# Landau levels at the band edge with lattice corrections

## 1. Premises and conventions

1. Independent particles move on an infinite square lattice with sites $(X,Y)=(ja,la)$, where $j$ and $l$ are integers. There is one orbital per site. The orbitals are orthonormal, the on-site energy is zero, and spin is not included.
2. Hopping connects nearest neighbours. Its amplitude is $-t$, with $t>0$, times a phase factor.
3. The flux is uniform. Seen from the $+z$ side, a particle carried clockwise round a plaquette collects the factor $e^{i\gamma}$, with $\gamma=2\pi\alpha>0$. For a charge $-e$ in a field $B$ along $+z$,
$$\gamma=\frac{eBa^2}{\hbar},\qquad \alpha=\frac{Ba^2}{h/e},$$
so $\alpha$ is the number of flux quanta per plaquette. For a neutral atom the hopping phases are taken as imposed, and $\gamma$ is a parameter of the lattice.
4. Expansions refer to $\gamma\to0$ at fixed level index $n=0,1,2,\dots$. The symbol $O(\gamma^k)$ denotes a quantity bounded by $C\gamma^k$ for small $\gamma$, where $C$ may depend on $n$.

Throughout, $\nu=2n+1$.

## 2. The lattice Hamiltonian

Choose the Landau gauge $\mathbf A=(0,BX,0)$, which puts the phases on the bonds along $Y$. Define the hopping operators

$$(U\psi)_{j,l}=\psi_{j+1,l},\qquad (V\psi)_{j,l}=e^{i\gamma j}\,\psi_{j,l+1}.$$

Both are unitary. Premises 1 to 3 give

$$H=-t\,(U+U^\dagger+V+V^\dagger). \tag{1}$$

Apply the two hops in either order:

$$(UV\psi)_{j,l}=e^{i\gamma(j+1)}\psi_{j+1,l+1},\qquad (VU\psi)_{j,l}=e^{i\gamma j}\psi_{j+1,l+1}.$$

Hence

$$UV=e^{i\gamma}\,VU. \tag{2}$$

The magnetic translations are

$$(T_X\psi)_{j,l}=e^{i\gamma l}\psi_{j+1,l},\qquad (T_Y\psi)_{j,l}=\psi_{j,l+1}.$$

$T_Y$ commutes with $U$ and $V$, because their coefficients do not depend on $l$. $T_X$ commutes with $U$, because its phase does not depend on $j$. It also commutes with $V$: both $T_XV\psi$ and $VT_X\psi$ equal $e^{i\gamma(j+l+1)}\psi_{j+1,l+1}$. Both translations therefore commute with $H$.

**Zero field.** At $\gamma=0$ plane waves diagonalise (1):

$$E(\mathbf k)=-2t(\cos k_Xa+\cos k_Ya)=-4t+ta^2k^2-\frac{ta^4}{12}\,(k_X^4+k_Y^4)+\dots \tag{3}$$

The band bottom lies at $-4t$. Equating the quadratic term to $\hbar^2k^2/2m^*$ gives the band-edge mass

$$m^*=\frac{\hbar^2}{2ta^2}. \tag{4}$$

The cyclotron frequency belonging to this mass is

$$\omega_c=\frac{eB}{m^*}=\frac{\hbar\gamma}{m^*a^2},\qquad\text{so that}\qquad \hbar\omega_c=2t\gamma. \tag{5}$$

For a neutral atom the second expression defines $\omega_c$.

## 3. Reduction to one degree of freedom

**Step 1: separate the $Y$ direction.** Since $T_Y$ commutes with $H$, Fourier transform in $l$ and set $\psi_{j,l}=e^{i\kappa l}u_j$. Then $H\psi=E\psi$ becomes Harper's equation,

$$-t\left[u_{j+1}+u_{j-1}+2\cos(\gamma j+\kappa)\,u_j\right]=Eu_j. \tag{6}$$

There is one such chain for each $\kappa$. The chain operator depends continuously on $\kappa$, so the spectrum of $H$ is the closure of the union of the chain spectra.

**Step 2: restrict $\kappa$.** The translation $T_X$ maps $e^{i\kappa l}u_j$ to $e^{i(\kappa+\gamma)l}u_{j+1}$. The chains at $\kappa$ and $\kappa+\gamma$ thus differ by a relabelling of sites and have the same spectrum. It suffices to take $0\le\kappa<\gamma$.

**Step 3: join the chains.** Each real number $x$ can be written in one way as $x=\gamma j+\kappa$ with integer $j$ and $0\le\kappa<\gamma$. Collect the amplitudes of all chains into one function, $f(\gamma j+\kappa)=u_j(\kappa)$. The map preserves the norm:

$$\int_{-\infty}^{\infty}|f(x)|^2\,dx=\int_0^\gamma d\kappa\sum_j|u_j(\kappa)|^2.$$

The left side of (6) becomes

$$-t\left[f(x+\gamma)+f(x-\gamma)+2\cos x\,f(x)\right].$$

**Step 4: write the shifts as exponentials.** Define $p=-i\gamma\,d/dx$. Then $e^{\pm ip}f(x)=f(x\pm\gamma)$, and the operator acting on $f$ is

$$\mathcal H=-2t\,(\cos x+\cos p),\qquad [x,p]=i\gamma. \tag{7}$$

By steps 1 to 3, $\mathcal H$ on the real line has the same spectrum as $H$ on the lattice, for every $\gamma>0$.

The hops are represented by $U\to e^{ip}$ and $V\to e^{ix}$, which obey (2). Comparison with (3) shows that the dimensionless operators $p$ and $x$ take the places of $k_Xa$ and $k_Ya$. The flux $\gamma$ takes the place of Planck's constant in their commutator.

## 4. Expansion about a minimum

As a function of two numbers, $-2t(\cos x+\cos p)$ has the minimum value $-4t$ wherever $x$ and $p$ are both multiples of $2\pi$. The unitary operators $e^{2\pi ip/\gamma}$ and $e^{2\pi ix/\gamma}$ shift $x$ and $p$, respectively, by $2\pi$. They commute with $\mathcal H$ and carry any minimum into any other. All minima therefore give the same expansion; take the one at the origin.

Remove $\gamma$ from the commutator by the scaling

$$x=\sqrt\gamma\,\xi,\qquad p=\sqrt\gamma\,\eta,\qquad[\xi,\eta]=i.$$

For real $y$, Taylor's theorem gives

$$-2\cos y=-2+y^2-\frac{y^4}{12}+\frac{y^6}{360}+r(y),\qquad |r(y)|\le\frac{2y^8}{8!}.$$

Each cosine in (7) is a function of a single self-adjoint operator, so the formula applies to each with no ordering ambiguity:

$$\frac{\mathcal H}{t}=-4+\gamma W_1+\gamma^2W_2+\gamma^3W_3+R, \tag{8}$$

$$W_1=\xi^2+\eta^2,\qquad W_2=-\frac{\xi^4+\eta^4}{12},\qquad W_3=\frac{\xi^6+\eta^6}{360}.$$

The remainder is $R=r(x)+r(p)$. Use the bound on $r$ in the $\xi$ representation for the first term and in the $\eta$ representation for the second. For any state $\phi$ for which the right side is finite,

$$\|R\phi\|\le\frac{2\gamma^4}{8!}\left(\|\xi^8\phi\|+\|\eta^8\phi\|\right). \tag{9}$$

## 5. Oscillator algebra

Introduce ladder operators,

$$\xi=\frac{b+b^\dagger}{\sqrt2},\qquad\eta=\frac{b-b^\dagger}{i\sqrt2},\qquad[b,b^\dagger]=1.$$

The number operator $N=b^\dagger b$ has eigenstates $|n\rangle$, with $b|n\rangle=\sqrt n\,|n-1\rangle$ and $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Abbreviate

$$D=2N+1,\qquad S=b^2+b^{\dagger2}.$$

$D$ is diagonal, with $D|n\rangle=\nu|n\rangle$, and $S$ changes $n$ by $\pm2$. Squaring $\xi$ and $\eta$ gives

$$\xi^2=\tfrac12(D+S),\qquad\eta^2=\tfrac12(D-S). \tag{10}$$

Terms odd in $S$ cancel in every sum $\xi^{2k}+\eta^{2k}$.

**Quadratic term.** Adding the two parts of (10),

$$W_1=D. \tag{11}$$

**Quartic term.** Squaring and adding,

$$\xi^4+\eta^4=\tfrac12\,(D^2+S^2).$$

With $b^2b^{\dagger2}=(N+1)(N+2)$ and $b^{\dagger2}b^2=N(N-1)$,

$$S^2=b^4+b^{\dagger4}+2N^2+2N+2=b^4+b^{\dagger4}+\tfrac12(D^2+3).$$

Therefore

$$\xi^4+\eta^4=\tfrac34\,(D^2+1)+\tfrac12\,(b^4+b^{\dagger4}), \tag{12}$$

and

$$W_2=-\frac{D^2+1}{16}-\frac{b^4+b^{\dagger4}}{24}. \tag{13}$$

The second part of $W_2$ changes $n$ by $\pm4$:

$$b^{\dagger4}|n\rangle=\sqrt{A_+}\,|n+4\rangle,\qquad b^4|n\rangle=\sqrt{A_-}\,|n-4\rangle,$$

$$A_+=(n+1)(n+2)(n+3)(n+4),\qquad A_-=n(n-1)(n-2)(n-3).$$

$A_-$ vanishes for $n<4$, so no state with negative index occurs. Multiplying out,

$$A_+-A_-=16n^3+24n^2+56n+24=2\nu(\nu^2+11). \tag{14}$$

**Sextic term.** Cubing (10) and adding, with the order of factors kept,

$$\xi^6+\eta^6=\tfrac14\left(D^3+DS^2+SDS+S^2D\right).$$

The diagonal elements of $DS^2$ and $S^2D$ are each $\tfrac12\nu(\nu^2+3)$. In $SDS$ the intermediate states are $|n\pm2\rangle$, on which $D=\nu\pm4$:

$$\langle n|SDS|n\rangle=(n+1)(n+2)(\nu+4)+n(n-1)(\nu-4)=\tfrac12\nu(\nu^2+3)+8\nu.$$

The sum is $\langle n|\xi^6+\eta^6|n\rangle=\tfrac58\nu(\nu^2+5)$, so

$$\langle n|W_3|n\rangle=\frac{\nu(\nu^2+5)}{576}. \tag{15}$$

## 6. Solution order by order

Seek a state and an energy of the form

$$\phi=|n\rangle+\gamma\phi_1+\gamma^2\phi_2,\qquad \varepsilon_n=-4+\gamma c_1+\gamma^2c_2+\gamma^3c_3,$$

with $\phi_1$ and $\phi_2$ orthogonal to $|n\rangle$. Insert (8) into $(\mathcal H/t-\varepsilon_n)\phi$ and require the coefficients of $\gamma$, $\gamma^2$ and $\gamma^3$ to vanish:

$$(D-c_1)|n\rangle=0, \tag{16}$$

$$(D-c_1)\phi_1=(c_2-W_2)|n\rangle, \tag{17}$$

$$(D-c_1)\phi_2=(c_2-W_2)\phi_1+(c_3-W_3)|n\rangle. \tag{18}$$

**First order.** Equation (16) gives $c_1=\nu$. The eigenvalues of $D$ are nondegenerate, so $D-\nu$ is invertible on the states orthogonal to $|n\rangle$. Each of (17) and (18) is then solvable when its right side is orthogonal to $|n\rangle$. This condition fixes $c_2$ and $c_3$.

**Second order.** Project (17) on $\langle n|$ and use (13):

$$c_2=\langle n|W_2|n\rangle=-\frac{1+\nu^2}{16}. \tag{19}$$

The right side of (17) is now $\tfrac1{24}(b^4+b^{\dagger4})|n\rangle$. On $|n\pm4\rangle$ the operator $D-\nu$ equals $\pm8$, so

$$\phi_1=\frac{\sqrt{A_+}\,|n+4\rangle-\sqrt{A_-}\,|n-4\rangle}{192}. \tag{20}$$

**Third order.** Project (18) on $\langle n|$ and use $\langle n|\phi_1\rangle=0$:

$$c_3=\langle n|W_3|n\rangle+\langle n|W_2|\phi_1\rangle.$$

From (13), (14) and (20),

$$\langle n|W_2|\phi_1\rangle=-\frac{A_+-A_-}{24\cdot192}=-\frac{\nu(\nu^2+11)}{2304}.$$

Adding (15),

$$c_3=\frac{\nu\left[4(\nu^2+5)-(\nu^2+11)\right]}{2304}=\frac{\nu(\nu^2+3)}{768}. \tag{21}$$

The mixing of oscillator states thus first enters the energy at order $\gamma^3$. With this $c_3$, equation (18) determines $\phi_2$. Since $W_2$ and $W_3$ are polynomials in $b$ and $b^\dagger$, $\phi_2$ is a finite combination of oscillator states, with coefficients independent of $\gamma$.

## 7. The remainder and the result

After (16) to (18) are satisfied, what is left is

$$\left(\frac{\mathcal H}{t}-\varepsilon_n\right)\phi=\gamma^4\left[(W_2-c_2)\phi_2+(W_3-c_3)\phi_1\right]+\gamma^5(W_3-c_3)\phi_2+R\phi.$$

Any polynomial in $\xi$ and $\eta$ maps a finite combination of oscillator states to a vector of finite norm. Together with (9), this makes the norm of the right side $O(\gamma^4)$. Also $\|\phi\|\ge1$, because $\phi_1$ and $\phi_2$ are orthogonal to $|n\rangle$.

For a self-adjoint operator and real $E$, the spectral theorem gives

$$\|(\mathcal H-E)\phi\|\ge d(E)\,\|\phi\|,$$

where $d(E)$ is the distance from $E$ to the spectrum. Hence $d(t\varepsilon_n)=t\,O(\gamma^4)$: the lattice Hamiltonian has spectrum within this distance of $t\varepsilon_n$.

The converse follows from the semiclassical theorem on the harmonic approximation (Helffer and Sjöstrand). It applies to the quantisation of a smooth periodic function of $x$ and $p$ with one nondegenerate minimum per period cell. It states that, as $\gamma\to0$, the spectrum within a fixed multiple of $\gamma$ above the minimum consists of one cluster for each oscillator level, and that each cluster is narrower than any power of $\gamma$.

The function in (7) meets these conditions, by section 4. Neighbouring clusters are $2t\gamma$ apart to leading order, so the spectrum found near $t\varepsilon_n$ belongs to cluster $n$. Call this cluster the $n$th Landau level. Every energy in it obeys

$$\boxed{E_n=t\left[-4+\gamma(2n+1)-\frac{\gamma^2}{16}\left(1+(2n+1)^2\right)+O(\gamma^3)\right]} \tag{22}$$

under premises 1 to 4. By (21), the remainder inside the bracket is

$$\frac{\gamma^3}{768}\,\nu(\nu^2+3)+O(\gamma^4)=\frac{\gamma^3}{192}\left[n^3+(n+1)^3\right]+O(\gamma^4). \tag{23}$$

## 8. Consequences

**Cyclotron form.** Substitute $\gamma=\hbar\omega_c/2t$ from (5) into (22):

$$E_n=-4t+\hbar\omega_c\left(n+\tfrac12\right)-\frac{(\hbar\omega_c)^2}{16t}\left[\left(n+\tfrac12\right)^2+\tfrac14\right]+t\,O(\gamma^3). \tag{24}$$

Measured from the band bottom, the leading term is the cyclotron energy of a free particle with the mass $m^*=\hbar^2/2ta^2$. The first lattice correction is negative for every $n$.

**Level spacing.** Since $(\nu+2)^2-\nu^2=8(n+1)$,

$$E_{n+1}-E_n=\hbar\omega_c\left[1-\frac{\gamma}{4}(n+1)+O(\gamma^2)\right]. \tag{25}$$

To this order each spacing is smaller than the one below it by $t\gamma^2/2$.

**The two parts of the correction.** Treat $x=\rho\cos\chi$ and $p=\rho\sin\chi$ as numbers on the circle $\rho^2=\gamma\nu$. The average of $\cos^4\chi+\sin^4\chi$ over $\chi$ is $3/4$. The quartic term of the dispersion (3) therefore averages to

$$-\frac{t}{12}\cdot\frac34\,\rho^4=-\frac{t\gamma^2\nu^2}{16}.$$

This is the $n$-dependent part of the correction in (22), which thus expresses the nonparabolicity of the band. The other part, $-t\gamma^2/16$, is common to all levels. It comes from the constant in (12), which arises from $[\xi,\eta]\neq0$.

**Ordering of the terms.** For $\nu\ge1$ the ratios of successive terms obey

$$\frac{\gamma|c_2|}{c_1}=\frac{\gamma(1+\nu^2)}{16\nu}\le\frac{\gamma\nu}{8},\qquad \frac{\gamma c_3}{|c_2|}=\frac{\gamma\nu(\nu^2+3)}{48(\nu^2+1)}\le\frac{\gamma\nu}{24}.$$

Both are controlled by $\gamma\nu$, the leading-order height of the level above the band bottom in units of $t$.

**Upper band edge.** Multiplication of $\psi_{j,l}$ by $(-1)^{j+l}$ is unitary and reverses the signs of $U$ and $V$. It maps $H$ to $-H$. The spectrum is symmetric about zero, and the levels at the top of the band are $-E_n$.

## 9. The bands at flux 1/6

At $\alpha=1/6$, or $\gamma=\pi/3$, the spectrum can be found without expanding in $\gamma$. Equation (6) has period 6 in $j$, and Bloch's theorem allows $u_{j+6}=e^{i\theta}u_j$. The energies $\varepsilon=E/t$ are the eigenvalues of a Hermitian $6\times6$ matrix $M(\theta,\kappa)$, with indices $0,\dots,5$ and nonzero entries

$$M_{jj}=-2\cos\left(\frac{\pi j}{3}+\kappa\right),\qquad M_{j,j+1}=M_{j+1,j}=-1,\qquad M_{50}=M_{05}^*=-e^{i\theta}.$$

There are six magnetic bands. Each holds one state per six sites, or $\alpha/a^2$ states per unit area.

**Dependence on $\theta$.** In $\det(\varepsilon-M)$ the phase $\theta$ cancels from terms that contain both corner entries. It survives in the two permutations that run round the whole ring. A cycle of length six is odd, so these contribute $-2\cos\theta$.

**Dependence on $\kappa$.** The determinant is a trigonometric polynomial in $\kappa$ of degree six. By step 2 of section 3 it has period $\pi/3$, which leaves the harmonics $0$ and $\pm6$. The coefficient of $e^{6i\kappa}$ comes from the product of the diagonal entries and equals $\prod_{j=0}^5e^{i\pi j/3}=-1$. Thus

$$\det(\varepsilon-M)=P(\varepsilon)-2\cos\theta-2\cos6\kappa, \tag{26}$$

with a polynomial $P$ independent of $\theta$ and $\kappa$.

**The polynomial.** Evaluate (26) at $\theta=\kappa=0$. There $M$ commutes with the reflection $j\to-j$ (mod 6). In normalised odd and even combinations of sites it splits into

$$M_{\rm odd}=\begin{pmatrix}-1&-1\\-1&1\end{pmatrix},\qquad M_{\rm even}=\begin{pmatrix}-2&-\sqrt2&0&0\\-\sqrt2&-1&-1&0\\0&-1&1&-\sqrt2\\0&0&-\sqrt2&2\end{pmatrix}.$$

Their characteristic polynomials are $\varepsilon^2-2$ and $\varepsilon^4-10\varepsilon^2+4$. The product equals $P-4$, so

$$P(\varepsilon)=\varepsilon^6-12\varepsilon^4+24\varepsilon^2-4. \tag{27}$$

**Band edges.** The sum $2\cos\theta+2\cos6\kappa$ covers $[-4,4]$, so the spectrum is the set where $|P|\le4$. The edges follow from

$$P=4:\quad\varepsilon^2=2,\ \ 5\pm\sqrt{21};\qquad\qquad P=-4:\quad\varepsilon^2=0,\ \ 6\pm2\sqrt3.$$

In ascending order, the three lower bands are

$$\begin{aligned}n=0:&\quad-\sqrt{5+\sqrt{21}}\le\varepsilon\le-\sqrt{6+2\sqrt3},\\ n=1:&\quad-\sqrt{6-2\sqrt3}\le\varepsilon\le-\sqrt2,\\ n=2:&\quad-\sqrt{5-\sqrt{21}}\le\varepsilon\le0.\end{aligned} \tag{28}$$

The other three are their mirror images.

## 10. Numerical illustration: rubidium atoms at flux 1/6

Take non-interacting $^{87}$Rb atoms, of mass 86.91 amu, in the lowest Bloch band of a square optical lattice that obeys premises 1 to 3. The imposed flux is $\alpha=1/6$, so $\gamma=$ 1.047. Assume a lattice constant $a=$ 400 nm and a hopping $t/h=$ 100 Hz, where $t$ is the magnitude in the presence of the phases. Both are model parameters, and the results are those of the model.

Equation (4) gives $m^*=$ 316 amu, which is 3.63 times the atomic mass. Equation (5) gives $\omega_c/2\pi=$ 209.4 Hz.

The table lists energies in units of $t$. The three series columns come from (22) and (23), the band edges from (28).

| $n$ | through $\gamma$ | through $\gamma^2$ | through $\gamma^3$ | lower edge | upper edge |
|---|---|---|---|---|---|
| 0 | -2.953 | -3.090 | -3.084 | -3.096 | -3.076 |
| 1 | -0.858 | -1.544 | -1.490 | -1.592 | -1.414 |
| 2 | 1.236 | -0.546 | -0.337 | -0.646 | 0 |

For each of the three levels the leading-order energy lies above the corresponding band. With the $\gamma^2$ term it lies inside the band, and it stays inside when the $\gamma^3$ term is added.

The leading-order levels $E_n/t=-4+\gamma\nu$ are compared in the figure with the corrected levels (22), for $n=0,1,2$ as functions of $\gamma$, and with the exact band edges (28) at $\gamma=$ 1.047. The $\gamma^2$ term bends each level below its straight line, the more strongly the higher $n$, and carries it between the edges of its band. The two edges for $n=0$ nearly coincide on this scale.

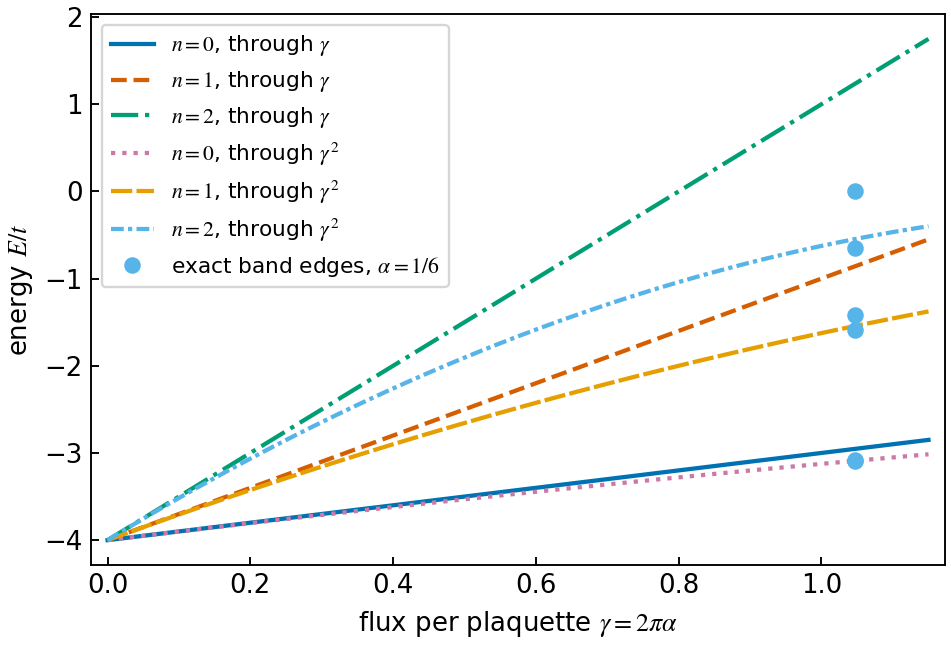

**Lowest magnetic band.** Measure energies from the zero-field band bottom $-4t$ and divide by $h$. The cyclotron zero-point energy $\hbar\omega_c/2$ is 104.7 Hz. The lattice correction $-t\gamma^2/8$ lowers it by 13.7 Hz, to 91.0 Hz. The next term, $t\gamma^3/192$, adds 0.6 Hz. By (28) the band extends from 90.4 Hz to 92.4 Hz. Its width, 1.92 Hz, is smaller than the lattice correction.

**Spacing to the next band.** The midpoints of the bands $n=0$ and $n=1$ are 158.3 Hz apart. The uncorrected cyclotron frequency exceeds this by 32 %. The corrected spacing (25) is 154.6 Hz, which is 2.3 % below the midpoint separation. Including (23) gives 159.4 Hz, which is 0.7 % above it.